Dear colleague,

Under the premises below, gas-filled platelets ripen so that their mean radius grows as t^(4/5) and their number per unit area falls as t^(−8/5), with the time t counted from a suitable origin. I derive both laws and their prefactor, and then work them out for a model of hydrogen in silicon.

Premises

(a) The platelets are penny-shaped cracks of radius a in an isotropic, linearly elastic solid with Young's modulus E and Poisson ratio ν. I write Y = E/(1 − ν²). Each crack is loaded by its own gas pressure p and deforms as if alone in an infinite solid. The temperature T is constant, and k is Boltzmann's constant.

(b) A crack advances and heals reversibly, keeping its energy release rate G at a constant value Gc. Cracks neither nucleate nor merge, and one disappears when its radius reaches zero.

(c) The hydrogen in a crack is an ideal diatomic gas, with none bound to the faces.

(d) Hydrogen dissolves as atoms. At the crack faces their concentration obeys Sieverts' law, c = cᵣ(p/pᵣ)^(1/2), where cᵣ is the solubility at a reference pressure pᵣ and does not depend on stress.

(e) The atoms move by quasi-stationary bulk diffusion with a constant coefficient D. The cracks are dilute and spread evenly through a slab whose thickness h is much larger than their radii. Each acts as a flat disc in a common far-field concentration c∞(t).

(f) The faces of the slab are sealed, and the dissolved atoms are left out of the hydrogen balance. The number Φ of trapped atoms per unit slab area is then constant.

(g) The distribution of radii is continuous and self-similar: it keeps its shape while its scale changes.

One crack

Sneddon's solution for a pressurised penny crack gives the separation of the faces at distance r from the axis as

w(r) = [8p/(πY)] √(a² − r²).

Integrating w over the disc, with area element 2πr dr, gives the volume

V = 16pa³/(3Y).   (1)

At fixed pressure the potential energy is the stored elastic energy pV/2 minus the work pV, that is −8p²a³/(3Y). The energy release rate is its decrease per unit of new crack area. Since that area is 2πa da,

G = 4p²a/(πY).   (2)

Let the crack hold M molecules. The gas law pV = MkT and (1) give p² = 3YMkT/(16a³), and (2) becomes

G = 3MkT/(4πa²).   (3)

At fixed M, G falls as a rises. A crack that is too large has G < Gc and heals, and one that is too small has G > Gc and advances, so the state G = Gc is stable. Setting G = Gc in (2) gives the pressure, and doing so in (3) gives the number n = 2M of trapped atoms:

p = pᵣ(ℓ/a)^(1/2), with ℓ = πYGc/(4pᵣ²),   (4)

n = βa², with β = 8πGc/(3kT).   (5)

The length ℓ is the radius at which the pressure equals pᵣ. By (5), the gas content is proportional to the area of the crack. Sieverts' law and (4) give the concentration at its faces:

c(a) = cᵣ(ℓ/a)^(1/4).   (6)

Small cracks thus maintain a higher concentration than large ones, and hydrogen flows from the small to the large.

The growth law

By (e), the concentration around a crack satisfies Laplace's equation, equals c(a) on the disc and tends to c∞ far away. With z the distance from the crack plane, introduce oblate spheroidal coordinates σ and η through r = a√[(1 + σ²)(1 − η²)] and z = aση. The disc is the surface σ = 0. Neither boundary value depends on η, so we may take c to be a function of σ, for which Laplace's equation reads

d/dσ [(1 + σ²) dc/dσ] = 0.

The solution with these boundary values is

c = c(a) + [c∞ − c(a)] (2/π) arctan σ.

At a large distance R from the centre, σ approaches R/a and c approaches c∞ − [c∞ − c(a)] 2a/(πR). The inward current through a large sphere, 4πR²D dc/dR, is the rate at which the crack gains atoms:

dn/dt = 8Da [c∞ − c(a)].   (7)

From (5), dn/dt = 2βa da/dt, so one factor of a cancels. Define the critical radius b(t) by c(b) = c∞. Then (6) and (7) give

da/dt = v [(ℓ/b)^(1/4) − (ℓ/a)^(1/4)],   (8)

v = 4Dcᵣ/β = 3Dcᵣ kT/(2πGc).

Cracks larger than b grow, and smaller ones shrink.

The two exponents

Let f(a,t) da be the number of cracks per unit slab area with radii between a and a + da, and let N(t) be their total number per unit area. By (b), f obeys the continuity equation

∂f/∂t + ∂(f da/dt)/∂a = 0.   (9)

Premise (g) means f = (N/b) φ(u), where u = a/b and φ is a fixed function with unit integral. Angle brackets will denote averages over φ, so the mean radius is ā = ⟨u⟩b. Summing (5) over the cracks gives

Φ = βNb²⟨u²⟩.   (10)

Because Φ is constant, N is proportional to b⁻², and f = Cb⁻³φ(u) with a constant C. With a prime for d/du, the two terms of (9) are

∂f/∂t = −Cb⁻⁴ (db/dt)(3φ + uφ′),

∂(f da/dt)/∂a = Cb⁻⁴ v(ℓ/b)^(1/4) [(1 − u^(−1/4))φ]′.

Their sum vanishes if

γ [(1 − u^(−1/4))φ]′ = 3φ + uφ′, where γ = v(ℓ/b)^(1/4)/(db/dt).   (11)

Apart from γ, nothing in this equation for φ depends on time, so γ is a constant. It is positive, because N cannot rise and b therefore cannot fall. The definition of γ now reads b^(1/4) db/dt = vℓ^(1/4)/γ. Integrating from b = b₀ at t = 0 gives

(b/ℓ)^(5/4) = (b₀/ℓ)^(5/4) + 5vt/(4γℓ).

Since ā is proportional to b and N to b⁻², we obtain

ā = ā₀(1 + t/t₀)^(4/5),   (12)

N = N₀(1 + t/t₀)^(−8/5),   (13)

t₀ = (4γ/5)(ℓ/v)(b₀/ℓ)^(5/4),   (14)

where ā₀ and N₀ are the initial values. These are the announced power laws in the time t + t₀, and their exponents do not depend on γ.

Two consequences bear on your measurements. First, ā^(5/4) is linear in the annealing time, whereas a plot of ln ā against ln t has the slope (4/5)t/(t + t₀). Second, by (10) the total crack area per unit slab area is

θ = πNb²⟨u²⟩ = 3kTΦ/(8Gc),   (15)

which is constant. This ripening gathers the cracked area into fewer cracks without adding to it.

The prefactor

Define g(u) = γ(1 − u^(−1/4)) − u. Equation (11) becomes (gφ)′ = 2φ. Let S(u) be the fraction of cracks with scaled radius above u, so that φ = −S′ and S(0) = 1. Integrating from u to the upper end of the distribution, through which no cracks pass, gives gφ = −2S. Hence S′/S = 2/g, and

S(u) = exp[2 ∫₀ᵘ dx/g(x)].   (16)

The function g is negative at small and at large u. Its single maximum lies at u = (γ/4)^(4/5) and has the value γ − 5(γ/4)^(4/5). There are three cases.

If the maximum is negative, the distribution extends to infinity. There g approaches −u, so S falls as u⁻² and ⟨u²⟩ = 2∫uS du diverges. By (10), a finite Φ excludes this case.

If the maximum is positive, the distribution ends at the first zero of g. That zero is simple, and (16) makes S vanish as a power of the distance from it.

If the maximum is zero, g has a double zero and S vanishes faster than any power.

As a last premise I take the third case, which is the Lifshitz–Slyozov selection. At the double zero uₘ we have both γ = 4uₘ^(5/4) and γ = 5uₘ, so

uₘ = (5/4)⁴, γ = 4(5/4)⁵ = 12.21.

The substitution u = uₘy⁴ gives g = −uₘ(y⁵ − 5y + 4)/y and du = 4uₘy³ dy. For 0 ≤ y < 1, (16) then becomes

S = exp[−8 ∫₀ʸ x⁴ dx/(x⁵ − 5x + 4)].

Integration by parts gives the moments of order j > 0:

⟨uʲ⟩ = 4j uₘʲ ∫₀¹ y^(4j−1) S dy.

Numerical integration yields ⟨u⟩ = 0.9173 and ⟨u²⟩ = 1.003. As a check, conservation requires the currents (7) to sum to zero, which means ⟨u^(3/4)⟩ = ⟨u⟩. The integral gives ⟨u^(3/4)⟩ = 0.9173, as required.

Range of the premises

By (7), a local excess δc of dissolved atoms is absorbed at the rate 8Dā(N/h)δc per unit volume. Balancing this against D∇²δc gives a screening length λ = [h/(8Nā)]^(1/2). The diluteness in (e) means ā ≪ λ. By (12) and (13), (ā/λ)² = 8Nā³/h grows as (t + t₀)^(4/5), and so does the ratio uₘb/h of the largest radius to the slab thickness. Premise (e) therefore confines the result to a finite interval of time.

Quasi-stationary diffusion across the slab requires h²/D ≪ t + t₀. Premise (f) requires c∞h ≪ Φ, and c∞ falls as b^(−1/4). If these two conditions hold at the start, they continue to hold.

Hydrogen platelets in silicon at 350 °C

I use the compiled elastic constants of silicon (Oses 2018), C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. Their temperature is not stated, and I assume that they apply at T = 623 K. For the isotropic solid of (a) I take the Voigt averages of the bulk and shear moduli, B = (C₁₁ + 2C₁₂)/3 and μ = (C₁₁ − C₁₂ + 3C₄₄)/5. They give

Y = 4μ(3B + μ)/(3B + 4μ) = 174 GPa.

The remaining inputs are assumed parameters, so the results belong to the model and are not properties of silicon:

Gc = 0.2 J/m²,
D = 10⁻⁷ cm²/s,
cᵣ = 10¹⁵ cm⁻³ at pᵣ = 1 GPa,
h = 5000 nm,
Φ = 5 × 10¹⁴ cm⁻²,
ā₀ = 30 nm, with the self-similar distribution present at t = 0.

Equations (4), (8), (14) and (15) give ℓ = 27.3 nm, v = 0.205 nm/s, t₀ = 1630 s and θ = 0.0807. The initial density follows from (10). Equations (12), (13) and (4) then give the mean radius, the density and the pressure in a crack of mean radius:

At t = 0: ā = 30.0 nm, N = 2.39 × 10⁹ cm⁻², p = 0.954 GPa.
At t = 1800 s: ā = 54.5 nm, N = 7.26 × 10⁸ cm⁻², p = 0.708 GPa.
At t = 7200 s: ā = 116 nm, N = 1.60 × 10⁸ cm⁻², p = 0.485 GPa.

At the start, c∞h/Φ = 9.6 × 10⁻⁴ and h²/(Dt₀) = 0.0015, and a crack of mean radius has w(0)/a = 0.014. At the end, ā/λ = 0.063 and uₘb/h = 0.062. Each ratio is quoted at the time when it is largest, and each is below one tenth.

Over this anneal the mean radius of the model platelets grows by a factor of 3.87 and their density falls by a factor of 15.0. At its end you would read a slope of 0.65 from ln ā plotted against ln t, and the slope 4/5 from the same radii plotted against ln(t + t₀).

The growth law (12) is drawn on logarithmic axes for this anneal at 350 °C, with ā₀ = 30 nm and t₀ = 1630 s, beside the straight line ā₀(t/t₀)^(4/5) of slope 4/5. The mean radius stays near ā₀ while t ≪ t₀ and then bends towards the line. At t = 7200 s it still lies above the line and has the smaller slope, so a power law fitted in t alone would underestimate the exponent.

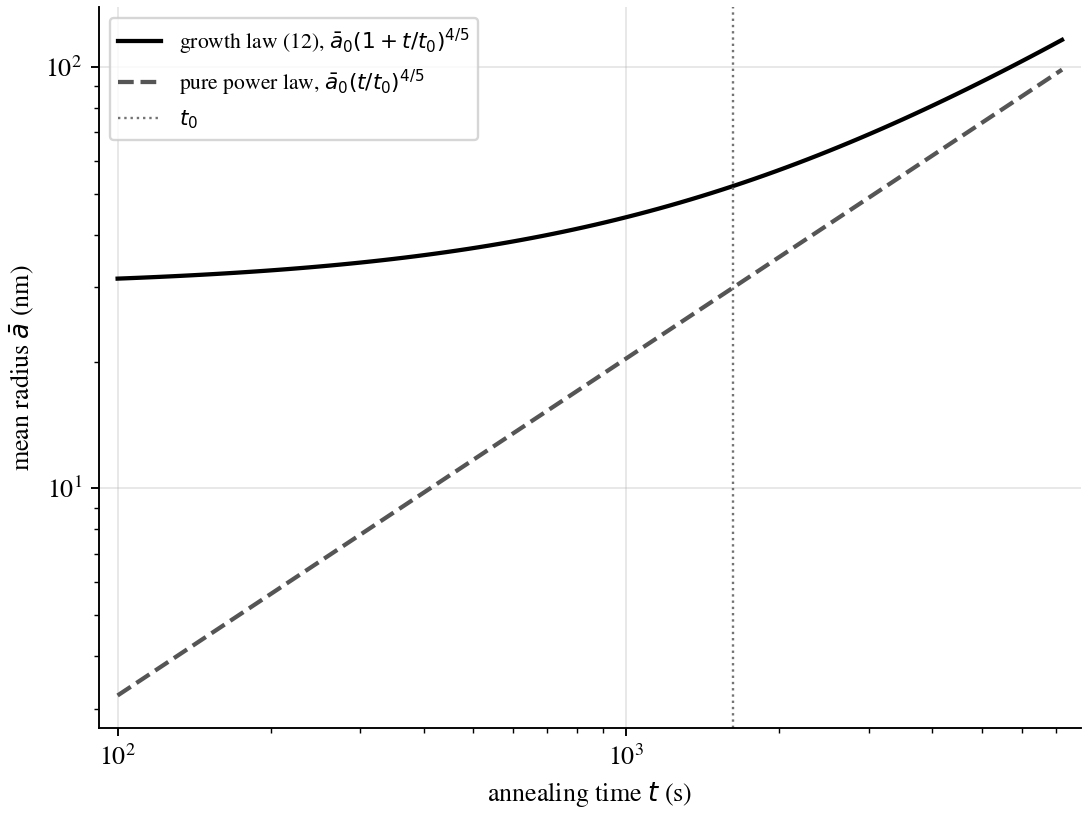

